\section{Dirac exchange and its $Z^{5/3}$ value for neutral atoms}

\subsection{Premises}

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree. The electrons are nonrelativistic, and the nucleus is a fixed point charge $Z$. Exchange is defined for a Slater determinant in which each orthonormal spatial orbital $\psi_i$ holds two electrons of opposite spin. The spin-summed density matrix and the density are
\begin{equation}
\gamma(\mathbf r,\mathbf r')=2\sum_i\psi_i(\mathbf r)\psi_i^*(\mathbf r'),
\qquad n(\mathbf r)=\gamma(\mathbf r,\mathbf r).
\label{eq:gamma}
\end{equation}
By the Slater--Condon rules the mean electron repulsion is $U+E_x$, with
\begin{equation}
U=\frac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',
\qquad
E_x=-\frac14\iint\frac{|\gamma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\label{eq:fock}
\end{equation}
The factor $1/4$ arises because each of the two spins has the density matrix $\gamma/2$ and enters with the weight $-1/2$.

Three further premises define the statistical model of the atom. (i)~The kinetic and exchange energies per volume at each point are those of a uniform gas with the local density. (ii)~The atom is neutral, $\int n\,d^3r=Z$. (iii)~Exchange is treated to first order, as a perturbation of the energy without exchange.

\subsection{Exchange of the uniform gas}

Let plane waves fill the sphere $k<k_F$ in a volume that tends to infinity. The sum in Eq.~\eqref{eq:gamma} becomes an integral that depends on the separation $s=|\mathbf r-\mathbf r'|$:
\begin{equation}
\gamma(s)=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf s}
=\frac{1}{\pi^2s}\int_0^{k_F}k\sin ks\,dk
=3n\,\frac{j_1(y)}{y}.
\label{eq:plane}
\end{equation}
Here $y=k_Fs$ and $j_1(y)=(\sin y-y\cos y)/y^2$. Since $j_1(y)/y\to1/3$ as $y\to0$, the density is $n=k_F^3/(3\pi^2)$. Weighting each plane wave with $k^2/2$ gives the kinetic energy per volume,
\begin{equation}
e_{\rm kin}=\frac{k_F^5}{10\pi^2}=\frac{3}{10}(3\pi^2)^{2/3}n^{5/3}.
\label{eq:kin}
\end{equation}

Inserting Eq.~\eqref{eq:plane} into Eq.~\eqref{eq:fock} and dividing by the volume gives
\begin{equation}
e_x=-\frac14\int_0^\infty\frac{\gamma(s)^2}{s}\,4\pi s^2\,ds
=-\frac{9\pi n^2}{k_F^2}\int_0^\infty\frac{j_1(y)^2}{y}\,dy .
\end{equation}
With $j_0=\sin y/y$, the relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$ imply
\begin{equation}
\frac{d}{dy}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{y}.
\end{equation}
The bracket falls from $1$ at the origin to $0$ at infinity, so the integral equals $1/4$ and
\begin{equation}
e_x=-\frac{9\pi n^2}{4k_F^2}=-\frac{k_F^4}{4\pi^3}.
\label{eq:ex}
\end{equation}
Premise (i), with $k_F=(3\pi^2n)^{1/3}$ at each point, turns this into the Dirac functional
\begin{equation}
E_x^{\rm D}[n]=-\frac34\left(\frac3\pi\right)^{1/3}\int n^{4/3}\,d^3r .
\label{eq:dirac}
\end{equation}

\subsection{The neutral Thomas--Fermi atom}

Without exchange, premise (i) and Eq.~\eqref{eq:kin} give the energy
\begin{equation}
E_{\rm TF}[n]=\frac{3}{10}(3\pi^2)^{2/3}\int n^{5/3}\,d^3r-Z\int\frac{n}{r}\,d^3r+U[n].
\end{equation}
Write $n(\mathbf r)=Z^2\nu(Z^{1/3}\mathbf r)$, so that premise (ii) reads $\int\nu\,d^3r=1$. Each term of $E_{\rm TF}$ is then $Z^{7/3}$ times a functional of $\nu$, whereas $E_x^{\rm D}[n]=Z^{5/3}E_x^{\rm D}[\nu]$. The perturbation parameter of premise (iii) is therefore $Z^{-2/3}$. Because $E_{\rm TF}$ is stationary at its minimum, a change of the density at fixed electron number does not contribute in first order. The first-order correction is $E_x^{\rm D}$ evaluated on the minimizer of $E_{\rm TF}$.

For a neutral atom the Lieb--Simon theorem states that this minimizer is unique, spherical and positive, and that the Lagrange multiplier of the electron number vanishes. The Euler equation is thus
\begin{equation}
\frac{k_F(r)^2}{2}=\Phi(r),\qquad
\Phi(r)=\frac Zr-\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\label{eq:euler}
\end{equation}
For $r>0$ Poisson's equation reads $\nabla^2\Phi=4\pi n=4(2\Phi)^{3/2}/(3\pi)$. The substitution $\Phi=Z\phi(x)/r$ with $r=bx$ gives
\begin{equation}
\phi''=\frac{8\sqrt2}{3\pi}\,Z^{1/2}b^{3/2}\,\frac{\phi^{3/2}}{x^{1/2}} .
\end{equation}
The prefactor is unity for
\begin{equation}
b=\frac12\left(\frac{3\pi}{4}\right)^{2/3}Z^{-1/3}=0.8853\,Z^{-1/3},
\label{eq:b}
\end{equation}
which leaves a problem free of $Z$:
\begin{equation}
\phi''=\frac{\phi^{3/2}}{x^{1/2}},\qquad\phi(0)=1,\qquad\phi(\infty)=0 .
\label{eq:tf}
\end{equation}
The boundary conditions express the nuclear charge and neutrality. The solution has the Sommerfeld asymptote $\phi\sim144/x^3$, and integrating Eq.~\eqref{eq:tf} inward from infinity then gives $x\phi'/\phi\to-3$. The density and its normalization are
\begin{equation}
n=\frac{Z}{4\pi b^3}\left(\frac{\phi}{x}\right)^{3/2},\qquad
\int_0^\infty x^{1/2}\phi^{3/2}\,dx=\bigl[x\phi'-\phi\bigr]_0^\infty=1 .
\label{eq:norm}
\end{equation}

\subsection{Exchange on the Thomas--Fermi density}

Equation~\eqref{eq:euler} gives $k_F^4=4Z^2\phi^2/r^2$. The factor $r^{-2}$ cancels against the volume element when Eq.~\eqref{eq:ex} is integrated:
\begin{equation}
E_x^{\rm TF}=-\int_0^\infty\frac{k_F^4}{4\pi^3}\,4\pi r^2\,dr
=-\frac{4}{\pi^2}Z^2b\,I,\qquad I=\int_0^\infty\phi^2\,dx .
\label{eq:extf}
\end{equation}
The integral converges, since $\phi$ is bounded and decays as $x^{-3}$. It is independent of $Z$, and $b\propto Z^{-1/3}$, so $E_x^{\rm TF}$ is proportional to $Z^{5/3}$.

\subsection{Evaluation of the integral}

Introduce Majorana's variables $t$ and $u$ by
\begin{equation}
t=\left(\frac{x^3\phi}{144}\right)^{1/6},\qquad\frac{x\phi'}{\phi}=-3t^2u .
\label{eq:tu}
\end{equation}
Equation~\eqref{eq:tf} becomes $x^2\phi''/\phi=12t^3$, and differentiating the two definitions yields
\begin{equation}
x\frac{dt}{dx}=\frac t2\,(1-t^2u),\qquad x\frac{du}{dx}=-4t\,(1-tu^2).
\label{eq:flow}
\end{equation}
The nucleus lies at $t=0$, and $x\to\infty$ corresponds to $(t,u)\to(1,1)$. At that point the Jacobian of the right-hand sides has the eigenvalues $(7\pm\sqrt{73})/2$. It is therefore a saddle, and by the stable-manifold theorem the solution approaches it along an analytic curve. With $\tau=1-t$ and $W=\phi^{5/3}$, Eqs.~\eqref{eq:tu} and \eqref{eq:flow} give
\begin{equation}
(1-t^2u)\frac{du}{d\tau}=8(1-tu^2),\qquad
(1-t^2u)\frac{dW}{d\tau}=10\,tu\,W .
\label{eq:pair}
\end{equation}

Put $u=\sum_{m\ge0}a_m\tau^m$ with $a_0=1$, and let $\sigma_m=\sum_{j=0}^m a_ja_{m-j}$ be the coefficients of $u^2$. The terms in $\tau^m$ of the first equation give
\begin{equation}
(m+1)(\sigma_{m+1}-2a_{m+1})=2(m+8)\sigma_m-(m+15)\sigma_{m-1},\qquad m\ge1,
\label{eq:arec}
\end{equation}
where $a_{m+1}$ cancels on the left. For $m=1$ this is $a_1^2-18a_1+8=0$. Near the saddle $x\,d\tau/dx=-(2-a_1)\tau/2$, so the decay of $\tau$ requires $a_1<2$ and selects $a_1=9-\sqrt{73}$. For $m\ge2$, Eq.~\eqref{eq:arec} is linear in $a_m$ and determines the coefficients in turn.

Next define $c_m=a_m-a_{m-1}$, with $a_{-1}=0$, and $d_m=c_m-c_{m+1}$. Then $tu=\sum c_m\tau^m$ and $1-t^2u=\tau\sum d_m\tau^m$. The second of Eqs.~\eqref{eq:pair} is solved by $W=A\tau^p\sum_{m\ge0}w_m\tau^m$, where $w_0=1$ and
\begin{equation}
p=\frac{10}{d_0},\qquad
m\,d_0\,w_m=\sum_{j=1}^m\bigl[10c_j-(m-j+p)\,d_j\bigr]w_{m-j}.
\label{eq:wrec}
\end{equation}

Both required integrals can be written in terms of $W$. Integrate by parts, substitute $x=144^{1/3}t^2\phi^{-1/3}$, and integrate by parts again; the boundary terms vanish each time. The normalization in Eq.~\eqref{eq:norm} becomes
\begin{equation}
1=\int_0^1x^{3/2}\phi^{1/2}\,d\phi=12\int_0^1t^3\,d\phi=36\int_0^1t^2\,W^{3/5}\,dt ,
\label{eq:fixA}
\end{equation}
which fixes $A$. In the same way,
\begin{equation}
I=2\int_0^1x\phi\,d\phi=\frac{12}{5}\,144^{1/3}\int_0^1t\,W\,dt
=\frac{12}{5}\,144^{1/3}A\sum_{m\ge0}\frac{w_m}{(m+p+1)(m+p+2)} .
\label{eq:I}
\end{equation}

We keep the terms through $w_{12}$. The coefficients $d_1,\dots,d_{12}$ are negative and $d_0+\dots+d_{12}$ is positive, so at this order $1-t^2u>0$ for $0\le t<1$, and $t$ increases with $x$. Quadrature of Eq.~\eqref{eq:fixA} gives $A=23.14$, and Eq.~\eqref{eq:I} gives $I=0.6154$. Stopping at $w_{10}$ gives $I=0.6154$. The condition $\phi(0)=1$, which was not used to fix $A$, is a further check of the truncation: the series returns $\phi(0)=1.0002$.

Equations~\eqref{eq:b} and \eqref{eq:extf} now give, for a nonrelativistic, spin-unpolarized atom under premises (i)--(iii),
\begin{equation}
E_x^{\rm TF}=-\frac{2}{\pi^2}\left(\frac{3\pi}{4}\right)^{2/3}I\,Z^{5/3}
=-0.2208\,Z^{5/3}.
\label{eq:result}
\end{equation}

\subsection{Magnesium against Hartree--Fock exchange}

For the magnesium atom, $Z=12$, the length scale is $b=0.387$ bohr and Eq.~\eqref{eq:result} gives $E_x^{\rm TF}=-13.89$ hartree.

For comparison take a model determinant $1s^22s^22p^63s^2$ with orbitals $f_\alpha(r)Y_{lm}/r$, where $\alpha$ labels the subshell. The three $s$ functions are orthonormal combinations of $re^{-\zeta_1r}$, $r^2e^{-\zeta_2r}$ and $r^3e^{-\zeta_3r}$, and the $p$ function is the normalized $r^2e^{-\zeta_pr}$. The exponents are assumed parameters of the model: $\zeta_1=11.6$, $\zeta_2=3.7$, $\zeta_3=1.1$ and $\zeta_p=3.9$ in inverse bohr. This basis has as many functions as there are occupied spatial orbitals. The determinant is therefore fixed up to a phase and is the restricted Hartree--Fock solution in this basis. Its mean potential and kinetic energies have the ratio $-V/T=2.002$, where stationarity under a common rescaling of the exponents requires $2$.

Let $\mu$ be the cosine of the angle between $\mathbf r$ and $\mathbf r'$, and $P_l$ the Legendre polynomials. The addition theorem gives
\begin{equation}
\gamma(\mathbf r,\mathbf r')=\frac{1}{2\pi rr'}\sum_\alpha(2l_\alpha+1)f_\alpha(r)f_\alpha(r')P_{l_\alpha}(\mu).
\end{equation}
Inserting this and the multipole expansion of the Coulomb kernel into Eq.~\eqref{eq:fock} yields a sum over ordered pairs of subshells,
\begin{equation}
E_x^{\rm HF}=-\sum_{\alpha,\beta,L}\Lambda^L_{\alpha\beta}G^L_{\alpha\beta},\qquad
\Lambda^L_{\alpha\beta}=\frac{(2l_\alpha+1)(2l_\beta+1)}{2}\int_{-1}^1P_{l_\alpha}P_{l_\beta}P_L\,d\mu ,
\end{equation}
with the radial integrals
\begin{equation}
G^L_{\alpha\beta}=2\int_0^\infty dr\,\frac{f_\alpha(r)f_\beta(r)}{r^{L+1}}\int_0^r dr'\,r'^{L}f_\alpha(r')f_\beta(r').
\end{equation}
The nonzero angular factors are $\Lambda^0_{ss}=\Lambda^1_{sp}=\Lambda^1_{ps}=1$, $\Lambda^0_{pp}=3$ and $\Lambda^2_{pp}=6/5$. The inner radial integrals are incomplete gamma functions, and the outer ones are done by quadrature. The $ss$, $sp$ and $pp$ pairs contribute, in that order,
\begin{equation}
E_x^{\rm HF}=-9.119-2.090-5.073=-16.28\ \text{hartree}.
\end{equation}
The Dirac functional \eqref{eq:dirac}, evaluated on the density of the same determinant, gives $E_x^{\rm D}=-14.79$ hartree.

For this model of magnesium, then, $|E_x^{\rm TF}|<|E_x^{\rm D}|<|E_x^{\rm HF}|$, and the $Z^{5/3}$ law yields 85 per cent of the Hartree--Fock exchange. Of the difference of 2.39 hartree, 1.50 hartree comes from replacing Eq.~\eqref{eq:fock} by the local functional at fixed density, and 0.90 hartree from replacing the density of the determinant by the Thomas--Fermi density.

The distance $r$ from the nucleus runs logarithmically in the figure, which shows the local exchange energy per unit of $\ln r$, $4\pi r^3|e_x|$, for both densities at $Z=12$, so that the areas under the curves are $|E_x^{\rm TF}|=13.89$ and $|E_x^{\rm D}|=14.79$ hartree. The determinant gives separate peaks for the K and L shells, which the Thomas--Fermi density replaces by one broad maximum. The statistical curve lies too high close to the nucleus and between these shells, and too low in the L shell, so its local errors partly cancel in the integral.

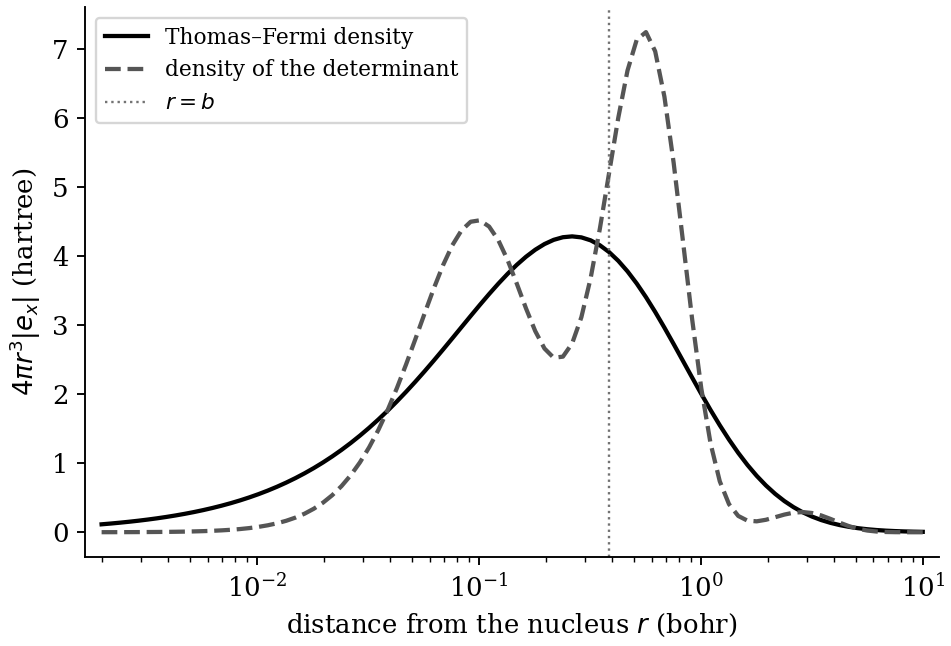

